# Limits of central-transition enhancement by population transfer

## Statement

A nucleus of half-integer spin $I\ge 3/2$ in a strong magnetic field has $2I+1$ levels, labelled by the magnetic quantum number $m$, whose populations $p_m$ add up to one. The *central transition* connects $m=-1/2$ and $m=+1/2$. The other $2I-1$ transitions between adjacent levels are the *satellites*. The central population difference and its enhancement are

$$\Delta=p_{1/2}-p_{-1/2},\qquad G=\frac{\Delta}{\Delta_0},$$

where $\Delta_0$ is the value of $\Delta$ in thermal equilibrium. For uncoupled spins that start in equilibrium at high temperature and do not relax during the preparation, three results hold.

**Saturation.** Equalising the populations across every satellite, with the central transition left unirradiated, gives

$$G_{\rm sat}=I+\tfrac12 . \tag{1}$$

No sequence of partial or complete saturations of satellites gives more.

**Ordered inversion.** Inverting the satellites one after another, from the outermost inward on both sides of the central transition, gives

$$G_{\rm inv}=2I . \tag{2}$$

If each satellite is inverted once, a departure from this order on either side gives less.

**Upper bound.** Every unitary evolution of the spin, and every statistical mixture of such evolutions, obeys

$$|G|\le 2I . \tag{3}$$

Ordered inversion therefore attains the maximum. The same bound applies to the central-transition signal, measured relative to the signal that a selective $90^\circ$ pulse produces from equilibrium.

## Premises and conventions

**P1. Spins.** The sample is an ensemble of identical, uncoupled spins with positive gyromagnetic ratio $\gamma$. The static field $B_0$ defines the $z$ axis, and $\omega_0=\gamma B_0$. Spin operators are dimensionless. The abbreviation

$$n=I+\tfrac12$$

is used throughout. There are $2n$ levels, of which $n$ form the *positive half* ($m>0$) and $n$ the *negative half* ($m<0$).

**P2. Hamiltonian.** The quadrupole interaction is kept to first order, that is, through its part that commutes with $I_z$:

$$H_0=-\hbar\omega_0 I_z+\frac{\hbar\omega_Q}{2}\left[I_z^2-\frac{I(I+1)}{3}\right]. \tag{4}$$

The splitting $\omega_Q$ is the same for all spins and satisfies $0<(n-1)|\omega_Q|<\omega_0$.

**P3. Initial state.** The initial density operator is $\rho_0=e^{-H_0/k_BT}/Z$, with $Z$ the partition function. Define

$$\varepsilon=\frac{\hbar\omega_0}{k_BT},\qquad w=\frac{\omega_Q}{\omega_0}.$$

High temperature means $I\varepsilon\ll1$, with $\rho_0$ expanded to first order in $\varepsilon$. Step 8 removes this expansion.

**P4. No relaxation.** The spins do not exchange energy with the lattice between the start of the preparation and the detection.

**P5. Selective steps.** A radio-frequency step acts on the two levels of one transition and leaves the others unchanged. For a rotating field of amplitude $\omega_1/\gamma$ this is the limit $n\omega_1\ll|\omega_Q|$. Off-diagonal elements of the density operator are removed after each preparation step. The proof of the inequality (3) does not use P5.

## Proof

### Step 1. Frequencies and equilibrium populations

Label by the integer $k$ the transition between $m=k-\tfrac12$ and $m=k+\tfrac12$. The central transition has $k=0$, and the satellites have $k=\pm1,\dots,\pm(n-1)$. The outermost satellites are those with $|k|=n-1$. Since $(k+\tfrac12)^2-(k-\tfrac12)^2=2k$, the eigenvalues $E_m$ of (4) give the transition frequencies

$$\omega_{(k)}=\frac{E_{k-1/2}-E_{k+1/2}}{\hbar}=\omega_0-k\omega_Q . \tag{5}$$

By P2 these are distinct and positive. The energy thus falls as $m$ rises, and at any positive temperature the equilibrium populations are strictly ordered:

$$p^0_{-I}<p^0_{-I+1}<\dots<p^0_{I}. \tag{6}$$

The trace of $H_0$ vanishes, because the mean of $m$ over all levels is zero and the mean of $m^2$ is $I(I+1)/3$. To first order in $\varepsilon$, therefore, $Z=2n$ and

$$p^0_m=\frac{1}{2n}\left\{1+\varepsilon m-\frac{\varepsilon w}{2}\left[m^2-\frac{I(I+1)}{3}\right]\right\}. \tag{7}$$

For $m>0$ introduce the difference between mirror levels, $a_m=p_m-p_{-m}$, so that $\Delta=a_{1/2}$. The quadrupolar term in (7) is even in $m$ and cancels from this difference:

$$a^0_m=2m\,\Delta_0,\qquad \Delta_0=\frac{\varepsilon}{2n}=\frac{\hbar\omega_0}{(2I+1)k_BT}. \tag{8}$$

In units of $\Delta_0$ the mirror differences are the odd numbers $1,3,\dots,2I$.

### Step 2. Action of one selective step

The angular-momentum matrix element of transition $k$ is

$$\langle k+\tfrac12|I_+|k-\tfrac12\rangle=\sqrt{I(I+1)-k^2+\tfrac14}=\sqrt{n^2-k^2}. \tag{9}$$

In the rotating frame a resonant field contributes $-\hbar\omega_1I_x$. Restricted to the two levels of the transition, this is $-\hbar\Omega_k\sigma_x/2$, where $\sigma_x$ is the Pauli matrix and

$$\Omega_k=\omega_1\sqrt{n^2-k^2}. \tag{10}$$

A pulse of duration $t$ has the flip angle $\theta=\Omega_kt$ and the propagator

$$U=e^{i\theta\sigma_x/2}=\cos\frac\theta2+i\sigma_x\sin\frac\theta2 .$$

Let the two levels have populations $p_a$ and $p_b$ and no coherence between them. Multiplying out $U\,{\rm diag}(p_a,p_b)\,U^\dagger$ gives the new populations

$$p_a'=(1-f)p_a+fp_b,\qquad p_b'=fp_a+(1-f)p_b,\qquad f=\sin^2\frac\theta2, \tag{11}$$

and the off-diagonal element

$$\rho'_{ab}=-\frac i2\,(p_a-p_b)\sin\theta . \tag{12}$$

The number $f$ is the *transfer fraction*. An *inversion* has $\theta=\pi$ and $f=1$, and exchanges the two populations. A *saturation* has $f=\tfrac12$, the average of $\sin^2(\theta/2)$ over uniformly distributed flip angles, and replaces both populations by their mean. A *partial saturation* has $0<f<\tfrac12$.

Every step conserves $p_a+p_b$. No satellite joins the positive half to the negative half, so steps on satellites conserve the total population of each half.

### Step 3. Saturation

**Value.** When every satellite is saturated, adjacent populations within a half are equal, and all $n$ levels of that half have the same population. Conservation of the total fixes this population as the initial mean:

$$p_{1/2}=\frac1n\sum_{m>0}p^0_m,\qquad p_{-1/2}=\frac1n\sum_{m>0}p^0_{-m}.$$

Subtraction gives

$$\Delta_{\rm sat}=\frac1n\sum_{m>0}a^0_m . \tag{13}$$

By (8) the sum is $\Delta_0$ times the sum of the first $n$ odd numbers, which is $n^2$. Hence $\Delta_{\rm sat}=n\Delta_0$, which is (1).

**Approach to the saturated state.** Saturating one satellite changes the differences across its neighbours, so it remains to show that all differences can be brought to zero together. Let $\delta=p_b-p_a$ be the difference across the irradiated transition just before a step. By (11) the step changes $Q=\sum_mp_m^2$ by

$$Q'-Q=(p_a+f\delta)^2+(p_b-f\delta)^2-p_a^2-p_b^2=-2f(1-f)\,\delta^2 .$$

Apply saturation steps to all satellites in a fixed cycle, repeated indefinitely. Each step lowers $Q$ by $\delta^2/2$, and $Q$ cannot become negative, so the successive values of $\delta$ tend to zero. A step moves two populations by $|\delta|/2$ each, and a cycle has a fixed number of steps, so the changes within one cycle also tend to zero. Each satellite difference is zero at one moment in every cycle. All satellite differences therefore tend to zero, and $\Delta$ tends to (13).

**Limit.** For $f\le\tfrac12$, equation (11) turns $\delta$ into $(1-2f)\delta$, which does not have the opposite sign. Both new populations lie between the two old ones, so their order relative to the neighbouring levels is preserved as well. Starting from (6), the populations thus remain nondecreasing in $m$ after any number of such steps.

It follows that $p_{1/2}$ is the smallest population of the positive half and cannot exceed the mean of that half. Likewise $p_{-1/2}$ is the largest population of the negative half and cannot fall below the mean of that half. Hence $\Delta\le\Delta_{\rm sat}$, with equality when both halves are uniform.

### Step 4. Ordered inversion

Invert the satellites of the positive half in the order $k=n-1,n-2,\dots,1$. The first inversion moves $p^0_I$ from level $I$ to level $I-1$. If level $k+\tfrac12$ holds $p^0_I$ just before inversion $k$, then level $k-\tfrac12$ holds it just afterwards. By induction, level $\tfrac12$ holds $p^0_I$ after the last inversion. Each of the other populations of this half has moved outward by one level.

The inversions $k=-(n-1),\dots,-1$ carry $p^0_{-I}$ to level $-\tfrac12$ in the same way. The two sequences act on disjoint sets of levels, so they commute and may be interleaved. The result is

$$\Delta_{\rm inv}=p^0_I-p^0_{-I}=a^0_I . \tag{14}$$

By (8) this equals $2I\Delta_0$, which is (2).

To see that the order is necessary, let each satellite be inverted once. Inversions permute the initial populations, which are distinct by (6). The value (14) therefore requires the largest population to end in level $\tfrac12$ and the smallest in level $-\tfrac12$. An inversion moves a population by one level, so $p^0_I$ has to cross the transitions $n-1,n-2,\dots,1$ in that sequence, and $p^0_{-I}$ has to cross their mirror images. Any other order gives a smaller $\Delta$.

In the reverse order the satellites $k=\pm1$ come first and place $p^0_{\pm3/2}$ in the central levels. The later inversions do not involve these levels, so $G=3$ for every $I\ge3/2$.

### Step 5. The unitary bound

Consider any preparation of the form

$$\rho=\sum_jq_j\,U_j\rho_0U_j^\dagger,\qquad q_j\ge0,\qquad\sum_jq_j=1, \tag{15}$$

where the $U_j$ are arbitrary unitary operators on the $2n$ levels and the sum may be an integral. A single term describes evolution under any time-dependent Hamiltonian of the spin, selective or not.

The form (15) includes averages over flip angles. It also includes the removal of coherences in P5: averaging $e^{-i\phi I_z}\rho\,e^{i\phi I_z}$ over $0\le\phi<2\pi$ multiplies $\rho_{mm'}$ by the mean of $e^{-i\phi(m-m')}$, which vanishes for $m\ne m'$. A succession of preparations of the form (15) has that form again, since products of unitary operators are unitary and the products of the weights add up to one.

For any normalised state $|\psi\rangle$, inserting $\rho_0=\sum_mp^0_m|m\rangle\langle m|$ gives

$$\langle\psi|\rho|\psi\rangle=\sum_mc_m\,p^0_m,\qquad c_m=\sum_jq_j\,\bigl|\langle m|U_j^\dagger|\psi\rangle\bigr|^2 .$$

The coefficients $c_m$ are nonnegative. They add up to one, because each vector $U_j^\dagger|\psi\rangle$ is normalised. The expectation value is thus a weighted mean of the initial populations, and by (6)

$$p^0_{-I}\le\langle\psi|\rho|\psi\rangle\le p^0_I . \tag{16}$$

Apply (16) to $|\tfrac12\rangle$ and to $|{-\tfrac12}\rangle$. Two numbers in the same interval differ by no more than its length, so

$$|\Delta|\le p^0_I-p^0_{-I}=a^0_I . \tag{17}$$

With (8) this is (3).

By (12), an inversion creates no coherence from a diagonal state. The sequence of Step 4 therefore needs no removal of coherences and is itself a unitary evolution. It reaches (17), so the bound is the least possible one. Under P4, no further pulses after that sequence can raise $\Delta$.

### Step 6. The detected signal

The transverse magnetisation is proportional to ${\rm Tr}(\rho I_+)$. By (9),

$${\rm Tr}(\rho I_+)=\sum_k\sqrt{n^2-k^2}\;\rho_{k-1/2,\,k+1/2}.$$

Under $H_0$ the term $k$ oscillates at the frequency (5). The amplitude of the central line is therefore measured by

$$S=n\,|\rho_{-1/2,\,1/2}| .$$

By (12), a selective $90^\circ$ pulse on the central transition of a diagonal state gives $S=n|\Delta|/2$. The reference signal from equilibrium is $S_0=n\Delta_0/2$, and so $S/S_0=|G|$.

A preparation might instead create the central coherence directly. To bound this case, take the normalised states

$$|\psi_\pm\rangle=\frac{|\tfrac12\rangle\pm e^{i\phi}|{-\tfrac12}\rangle}{\sqrt2},$$

for which

$$\langle\psi_+|\rho|\psi_+\rangle-\langle\psi_-|\rho|\psi_-\rangle=2\,{\rm Re}\left(e^{i\phi}\rho_{1/2,\,-1/2}\right).$$

Choose $\phi$ so that the right side equals $2|\rho_{-1/2,\,1/2}|$. Both terms on the left obey (16), so $2|\rho_{-1/2,\,1/2}|\le a^0_I$. Hence $S/S_0\le2I$ for every preparation of the form (15).

### Step 7. Incomplete transfer

Let one pass run from the outermost satellites inward, with the same transfer fraction $f_k$ on satellites $k$ and $-k$. Subtracting (11) for the two mirror transitions shows that $a_{k-1/2}$ and $a_{k+1/2}$ mix by the same rule as the populations.

Let $y_k$ be the value of $a_{k-1/2}/\Delta_0$ just after the steps $\pm k$, with the starting value $y_n=2n-1$. Before these steps, the inner member of the pair still has its equilibrium value $2k-1$, while the outer member has the value $y_{k+1}$. Therefore

$$y_k=(1-f_k)(2k-1)+f_k\,y_{k+1}.$$

The substitution $y_k=2k-1+2d_k$ reduces this to $d_k=f_k(1+d_{k+1})$ with $d_n=0$. Iteration gives $d_1=f_1+f_1f_2+\dots+f_1f_2\cdots f_{n-1}$. Since $G=y_1$,

$$G=1+2\sum_{j=1}^{n-1}\;\prod_{k=1}^{j}f_k . \tag{18}$$

For $f_k=1$ this returns $2n-1=2I$. For $f_k=\tfrac12$ the geometric sum gives

$$G=3-2^{\,2-n}, \tag{19}$$

so a single inward pass of saturations stays below 3 for every spin.

### Step 8. Finite temperature

Steps 3 to 5 rest on the ordering (6), which holds at any positive temperature. The expansion in $\varepsilon$ entered when (8) was substituted into (13), (14) and (17), and these three relations hold without it.

In the full Boltzmann populations the quadrupolar factor is common to the levels $m$ and $-m$, so

$$a^0_m=\frac2Z\exp\left\{-\frac{\varepsilon w}{2}\left[m^2-\frac{I(I+1)}{3}\right]\right\}\sinh m\varepsilon .$$

Division by $a^0_{1/2}=\Delta_0$ gives

$$g_m=\frac{a^0_m}{\Delta_0}=\exp\left[-\frac{\varepsilon w}{2}\left(m^2-\tfrac14\right)\right]\frac{\sinh m\varepsilon}{\sinh(\varepsilon/2)},$$

and the two limits become

$$G_{\rm sat}=\frac1n\sum_{m>0}g_m,\qquad G_{\rm inv}=g_I . \tag{20}$$

The second of these is the unitary bound at that temperature.

To find the leading corrections, put $m=j-\tfrac12$, so that $m^2-\tfrac14=j(j-1)$. The ratio of hyperbolic sines is $(2j-1)[1+O(\varepsilon^2)]$, and the exponential is $1-\varepsilon w\,j(j-1)/2+O(\varepsilon^2)$. The product $(2j-1)j(j-1)$ is the increment of $j^2(j^2-1)/2$ between $j-1$ and $j$, so its sum from 1 to $n$ is $n^2(n^2-1)/2$. Thus

$$\frac{G_{\rm sat}}{I+\frac12}=1-\frac{n^2-1}{4}\,\varepsilon w+O(\varepsilon^2),\qquad \frac{G_{\rm inv}}{2I}=1-\frac{n(n-1)}{2}\,\varepsilon w+O(\varepsilon^2). \tag{21}$$

## Numerical illustration: $^{93}$Nb in a KNbO$_3$-type oxide

The model system is a niobate memory oxide of the KNbO$_3$ type, taken as a single crystal with one kind of $^{93}$Nb site at a temperature of 300 K. Its assumed parameters are a spin $I$ of 4.5 (that is, $I=9/2$ and $n=5$), a Larmor frequency $\omega_0/2\pi$ of 100 MHz, and an axially symmetric field gradient along $B_0$ with a quadrupole coupling constant $C_Q$ of 24 MHz. The radio-frequency amplitude $\omega_1/2\pi$ is assumed to be 10 kHz. The results below belong to this model and are not measured properties of KNbO$_3$.

For this geometry the quadrupole Hamiltonian is $hC_Q[3I_z^2-I(I+1)]/[4I(2I-1)]$. Comparison with (4) gives

$$\frac{\omega_Q}{2\pi}=\frac{3C_Q}{2I(2I-1)},$$

which is 1 MHz. The selectivity ratio $n\omega_1/\omega_Q$ of P5 is 0.050. The temperature parameter $\varepsilon$ is 1.60 × 10⁻⁵, and (8) gives an equilibrium difference $\Delta_0$ of 1.60 × 10⁻⁶.

The frequencies (5) and the inversion times $\pi/\Omega_k$ from (10) are listed in the order in which the pulses are applied.

| Satellites | Frequency of $+k$ (MHz) | Frequency of $-k$ (MHz) | Duration of each pulse (µs) |
|---|---|---|---|
| $k=\pm4$ | 96.0 | 104.0 | 16.7 |
| $k=\pm3$ | 97.0 | 103.0 | 12.5 |
| $k=\pm2$ | 98.0 | 102.0 | 10.9 |
| $k=\pm1$ | 99.0 | 101.0 | 10.2 |

Applied one after another, the eight pulses take 101 µs. In units of $\Delta_0$, the mirror differences $(a_{1/2},\dots,a_{9/2})$ start as $(1,3,5,7,9)$. Ordered inversion turns them into $(9,1,3,5,7)$, the reverse order into $(3,5,7,9,1)$, and full saturation into $(5,5,5,5,5)$.

Now let the radio-frequency amplitude be too low by a fraction $x$, with the durations unchanged. Every flip angle becomes $\pi(1-x)$, and (11) gives the common transfer fraction $f=\cos^2(\pi x/2)$. For an assumed $x$ of 0.1, $f$ is 0.9755, and the enhancement follows from (18).

| Preparation | $G$ | $\Delta$ |
|---|---|---|
| One inward pass of saturations, Eq. (19) | 2.875 | 4.60 × 10⁻⁶ |
| Inversion from the innermost outward | 3.000 | 4.80 × 10⁻⁶ |
| All satellites saturated, Eq. (1) | 5.000 | 8.00 × 10⁻⁶ |
| Inward pass with the low amplitude, Eq. (18) | 8.522 | 1.36 × 10⁻⁵ |
| Ordered inversion, Eq. (2) | 9.000 | 1.44 × 10⁻⁵ |

Equation (18) increases with the common fraction $f$. One inward pass therefore exceeds full saturation when $f$ is above the root of $1+2(f+f^2+f^3+f^4)=5$, which is 0.741. This corresponds to an amplitude deficit $x$ below 0.34.

The enhancement from one inward pass, plotted from (18) against $f$ for $I=9/2$, rises ever more steeply, crosses the full-saturation value of 5 at $f$ = 0.741, and reaches the unitary bound of 9 only at $f=1$. A pass in the reverse order, from the innermost satellites outward, changes the central levels only through the steps $k=\pm1$, so by (11) it follows the straight line $G=1+2f$ and never exceeds 3.

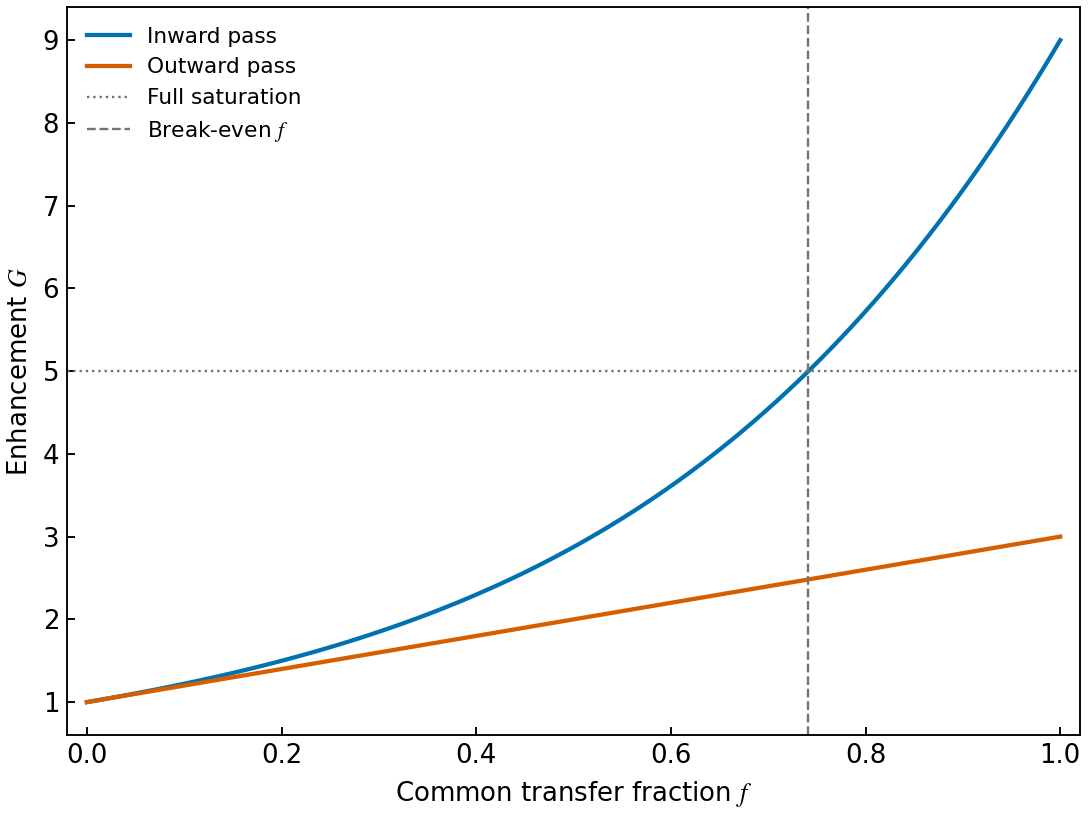

By (21), the leading finite-temperature terms lower the saturation limit by the fraction 9.6 × 10⁻⁷ and the unitary bound by the fraction 1.6 × 10⁻⁶. For ideally selective steps (P5) and in the high-temperature limit (P3), the central line of the model site grows by a factor of 5 under full saturation and by a factor of 9 under ordered inversion, and no preparation of the form (15) exceeds the latter.